The crystallographic restriction on rotation angles

A rotation that maps a three-dimensional lattice onto itself has order 1, 2, 3, 4 or 6. The proof computes the trace of the rotation twice: in Cartesian axes, where it is 1 + 2 cos ω for a rotation angle ω, and in a basis of lattice vectors, where it is an integer.

1. Premises and conventions

Vectors are columns. Matrices are written row by row, with semicolons between rows. I is the unit matrix, ᵀ marks the transpose, and tr is the trace, the sum of the diagonal elements. Angles are in radians. Rotations are active: they move the crystal while the axes stay fixed. A positive angle is counterclockwise as seen from the tip of the axis vector. The order of a rotation is the smallest positive number of repetitions that gives I.

Premise 1. The lattice L is the infinite set of vectors k₁a₁ + k₂a₂ + k₃a₃, where k₁, k₂, k₃ run over all integers and a₁, a₂, a₃ are linearly independent. These three vectors are called a primitive basis. The matrix A with columns a₁, a₂, a₃ is therefore invertible. Writing a position as r = Ax defines its lattice coordinates x, and r belongs to L if and only if x is a triple of integers.

Premise 2. R is a rotation: a real 3 × 3 matrix with RᵀR = I and det R = 1.

Premise 3. R maps L onto itself.

2. From a crystal to its lattice

A crystal may have several atoms per cell, and its symmetry operations may combine a rotation with a shift. Let L be the set of all translations that map the crystal onto itself, and let it satisfy Premise 1. Suppose that the operation S(r) = Rr + t also maps the crystal onto itself.

Undo S, translate by a lattice vector v, and apply S again. The result is

r → R[R⁻¹(r − t) + v] + t = r + Rv.   (1)

Each of the three steps preserves the crystal, so the translation by Rv does too, and Rv belongs to L. The same argument with S and its inverse exchanged puts R⁻¹v in L. Premise 3 thus holds for the rotation R, whatever the shift t. This includes screw operations, in which the crystal is turned and shifted along the axis.

3. The trace in Cartesian axes

First we show that R has an axis. Premise 2 gives R − I = R(I − Rᵀ). A determinant is unchanged by transposition, and reversing the sign of a 3 × 3 matrix reverses the sign of its determinant. Hence

det(R − I) = det(I − Rᵀ) = det(I − R) = −det(R − I).

This determinant must vanish, so there is a unit vector u with Ru = u.

R preserves scalar products, so it maps the plane perpendicular to u onto itself. Within that plane it preserves lengths and has determinant 1, which makes it a plane rotation through some angle ω. In right-handed Cartesian axes with z along u,

R = [cos ω, −sin ω, 0; sin ω, cos ω, 0; 0, 0, 1].   (2)

Adding the diagonal elements gives

tr R = 1 + 2 cos ω.   (3)

4. The trace in a primitive basis

By Premise 3, each rotated basis vector Raⱼ is a lattice vector. By Premise 1, it is an integer combination of the basis:

Raⱼ = M₁ⱼa₁ + M₂ⱼa₂ + M₃ⱼa₃,   j = 1, 2, 3.

The nine integers form a matrix M whose column j holds the lattice coordinates of Raⱼ. Together the three equations read RA = AM, or

M = A⁻¹RA.   (4)

For any two square matrices X and Y of equal size, tr(XY) = tr(YX), because both are the sum of XᵢⱼYⱼᵢ over i and j. Taking X = A⁻¹ and Y = RA gives

tr M = tr(RAA⁻¹) = tr R.

The basis vectors need be neither perpendicular nor of equal length for this step. Since tr M is a sum of three integers, equation (3) gives

1 + 2 cos ω = N,   with N an integer.   (5)

5. The allowed angles and axes

The cosine lies between −1 and 1, so N lies between −1 and 3. Solving cos ω = (N − 1)/2 for −π < ω ≤ π gives the complete list:

N = 3:   cos ω = 1,   ω = 0,   order 1
N = 2:   cos ω = 1/2,   ω = ±π/3,   order 6
N = 1:   cos ω = 0,   ω = ±π/2,   order 4
N = 0:   cos ω = −1/2,   ω = ±2π/3,   order 3
N = −1:   cos ω = −1,   ω = π,   order 2

Now consider all lattice-preserving rotations about one fixed axis. Sums and differences of their angles again preserve L. The list is finite, so there is a smallest positive angle ω₀, taken as 2π if the identity is the sole rotation. Any other angle is a whole multiple of ω₀, since a remainder would be a smaller positive angle that preserves L. This applies to the full turn as well, so ω₀ = 2π/n for an integer n. The axis is then called n-fold.

Because ω₀ must appear in the list, up to a full turn, we obtain the crystallographic restriction:

Under Premises 1 to 3, an n-fold axis has n = 1, 2, 3, 4 or 6.

The excluded cases can be read from equation (5). For n = 5 the trace would be (1 + √5)/2 = 1.618. For every n ≥ 7 the cosine of 2π/n lies strictly between 1/2 and 1, so the trace would lie strictly between 2 and 3.

The plot below shows the trace 1 + 2 cos ω for angles from 0 to π. It falls steadily from 3 to −1 and so takes an integer value at just five angles, which from left to right have orders 1, 6, 4, 3 and 2. The points for ω = 2π/n with n = 5, 7 and 8 lie between integers and fail condition (5).

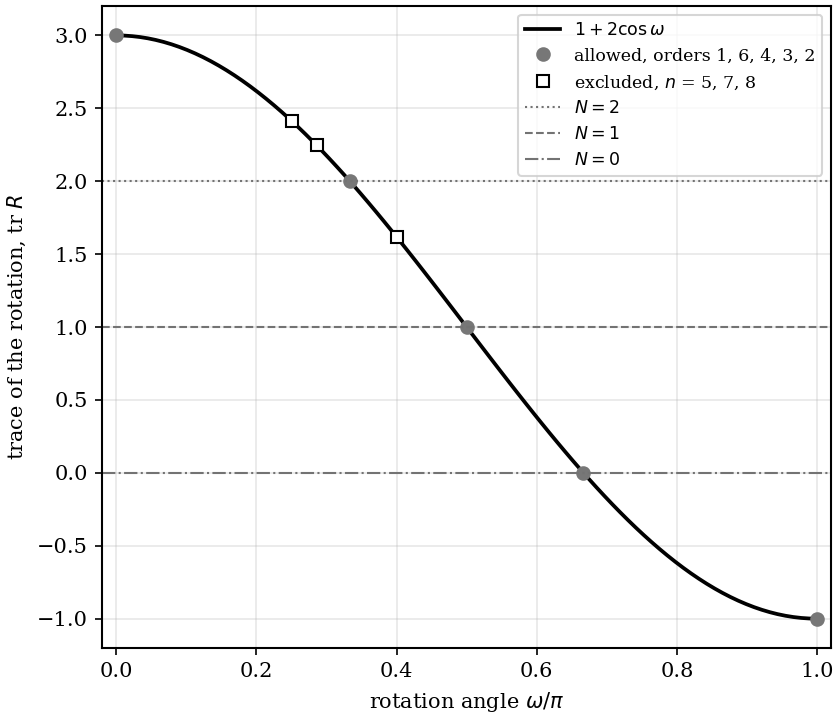

6. The same result in SU(2)

The group SU(2) consists of the unitary 2 × 2 matrices of determinant 1. Represent a position with Cartesian components (X, Y, Z) by the matrix P = [Z, X − iY; X + iY, −Z], and take

U = [exp(−iω/2), 0; 0, exp(iω/2)].

With † for the conjugate transpose, the map P → UPU† leaves Z unchanged and multiplies X + iY by exp(iω). This is the rotation (2), and −U produces the same map. Since tr U = 2 cos(ω/2),

(tr U)² = 2 + 2 cos ω = N + 1.

The spin-1/2 matrices of lattice rotations therefore have trace 0, ±1, ±√2, ±√3 or ±2. For ω = π/3, six repetitions give R⁶ = I but U⁶ = −I.

7. Every allowed order occurs

Define the metric G = AᵀA, whose elements are the scalar products aᵢ·aⱼ. Inserting R = AMA⁻¹ into RᵀR = I, and multiplying by Aᵀ on the left and A on the right, gives the equivalent condition

MᵀGM = G.   (6)

Take any integer matrix M that has determinant 1 and satisfies (6). Then AMA⁻¹ is a rotation and maps L into L. By the cofactor formula M⁻¹ is an integer matrix too, so the rotation maps L onto L.

For order 4, choose perpendicular basis vectors of lengths a, a and c. The metric is diagonal with elements a², a², c², and M₄ = [0, −1, 0; 1, 0, 0; 0, 0, 1] satisfies (6). It has determinant 1 and trace 1, so it is a quarter turn.

For the other orders, choose the hexagonal basis

a₁ = (a, 0, 0),   a₂ = (−a/2, √3a/2, 0),   a₃ = (0, 0, c).

Its metric and inverse basis matrix are

G = [a², −a²/2, 0; −a²/2, a², 0; 0, 0, c²],

A⁻¹ = [1/a, 1/(√3a), 0; 0, 2/(√3a), 0; 0, 0, 1/c].

Here √3a means a times √3. For a rotation through any angle ω about a₃, inserting (2) into (4) gives, with the abbreviation s = (sin ω)/√3,

M(ω) = [cos ω + s, −2s, 0; 2s, cos ω − s, 0; 0, 0, 1].   (7)

At ω = π/3, both cos ω and s equal 1/2, and this becomes

M₆ = [1, −1, 0; 1, 0, 0; 0, 0, 1].   (8)

Its columns say that a₁ → a₁ + a₂, a₂ → −a₁ and a₃ → a₃. It has determinant 1 and trace 2, and it satisfies (6). Its powers are

M₆² = [0, −1, 0; 1, −1, 0; 0, 0, 1],
M₆³ = [−1, 0, 0; 0, −1, 0; 0, 0, 1],
M₆⁶ = I.

These have traces 0, −1 and 3, and orders 3, 2 and 1. All five orders are thus realised.

8. Numerical illustration: the sixfold axis of hcp magnesium

Magnesium is listed as hexagonal close-packed (hcp) in the compiled values of Blaschke. We define the hcp structure by the hexagonal basis and two families of identical atoms, at the lattice coordinates

p = (1/3, 2/3, 1/4)   and   q = (2/3, 1/3, 3/4),

each plus all integer triples. Neither these coordinates nor matrix (7) contains a or c. Results in lattice coordinates therefore hold for magnesium and for any hcp contact or wiring metal alike.

The basis is primitive. A further translation would have to carry one family into the other, and so equal d = q − p = (1/3, −1/3, 1/2) up to an integer triple. But q + d = (1, 0, 5/4) belongs to neither family.

Now apply M₆ and then shift by half a cell along the axis, τ = (0, 0, 1/2):

M₆p + τ = (−1/3, 1/3, 3/4) = q + (−1, 0, 0),
M₆q + τ = (1/3, 2/3, 5/4) = p + (0, 0, 1).

The two families are exchanged, and the crystal is mapped onto itself.

The axial shift is necessary. A pure rotation through π/3 about any line parallel to a₃ preserves heights, so it would have to map each family onto itself. Subtracting the conditions for p and q would make (M₆ − I)d an integer triple, whereas it equals (1/3, 2/3, 0). The sixfold axis of hcp magnesium is therefore a screw axis, and section 2 places its rotation under the restriction.

To attach lengths, take a model grain in an hcp metal line with the assumed values a = 0.3 nm and c = 0.5 nm. All lengths below belong to this model. The atom p sits at the Cartesian position

(0, 0.173, 0.125) nm.

Turning it through π/3 with matrix (2) and raising it by c/2 = 0.250 nm brings it to

(-0.150, 0.087, 0.375) nm.

The atom q sits at (0.150, 0.087, 0.375) nm, so the image is the site of q displaced by the lattice vector −a₁.

Finally, compare the sixth of a turn with a fifth and a quarter of a turn about the same axis. The elements below follow from (7). The last entry is the distance δ from Ra₁ to the lattice point a₁ + a₂. Both points lie on a circle of radius a, so δ is the chord 2a sin(|ω − π/3|/2).

ω = π/3:   M₁₁ = 1,   M₂₁ = 1,   M₂₂ = 0,   trace 2,   δ = 0
ω = 2π/5:   M₁₁ = 0.858,   M₂₁ = 1.098,   M₂₂ = -0.240,   trace 1.618,   δ = 0.0627 nm
ω = π/2:   M₁₁ = 0.577,   M₂₁ = 1.155,   M₂₂ = -0.577,   trace 1,   δ = 0.155 nm

The fifth of a turn has a non-integer trace and is excluded for every lattice that satisfies Premise 1. The quarter turn has an integer trace but non-integer elements, so condition (5) is necessary without being sufficient for a given lattice. The sixth of a turn has nine integer elements and the trace 1 + 2 cos(π/3) = 2, and it maps the lattice of hcp magnesium onto itself.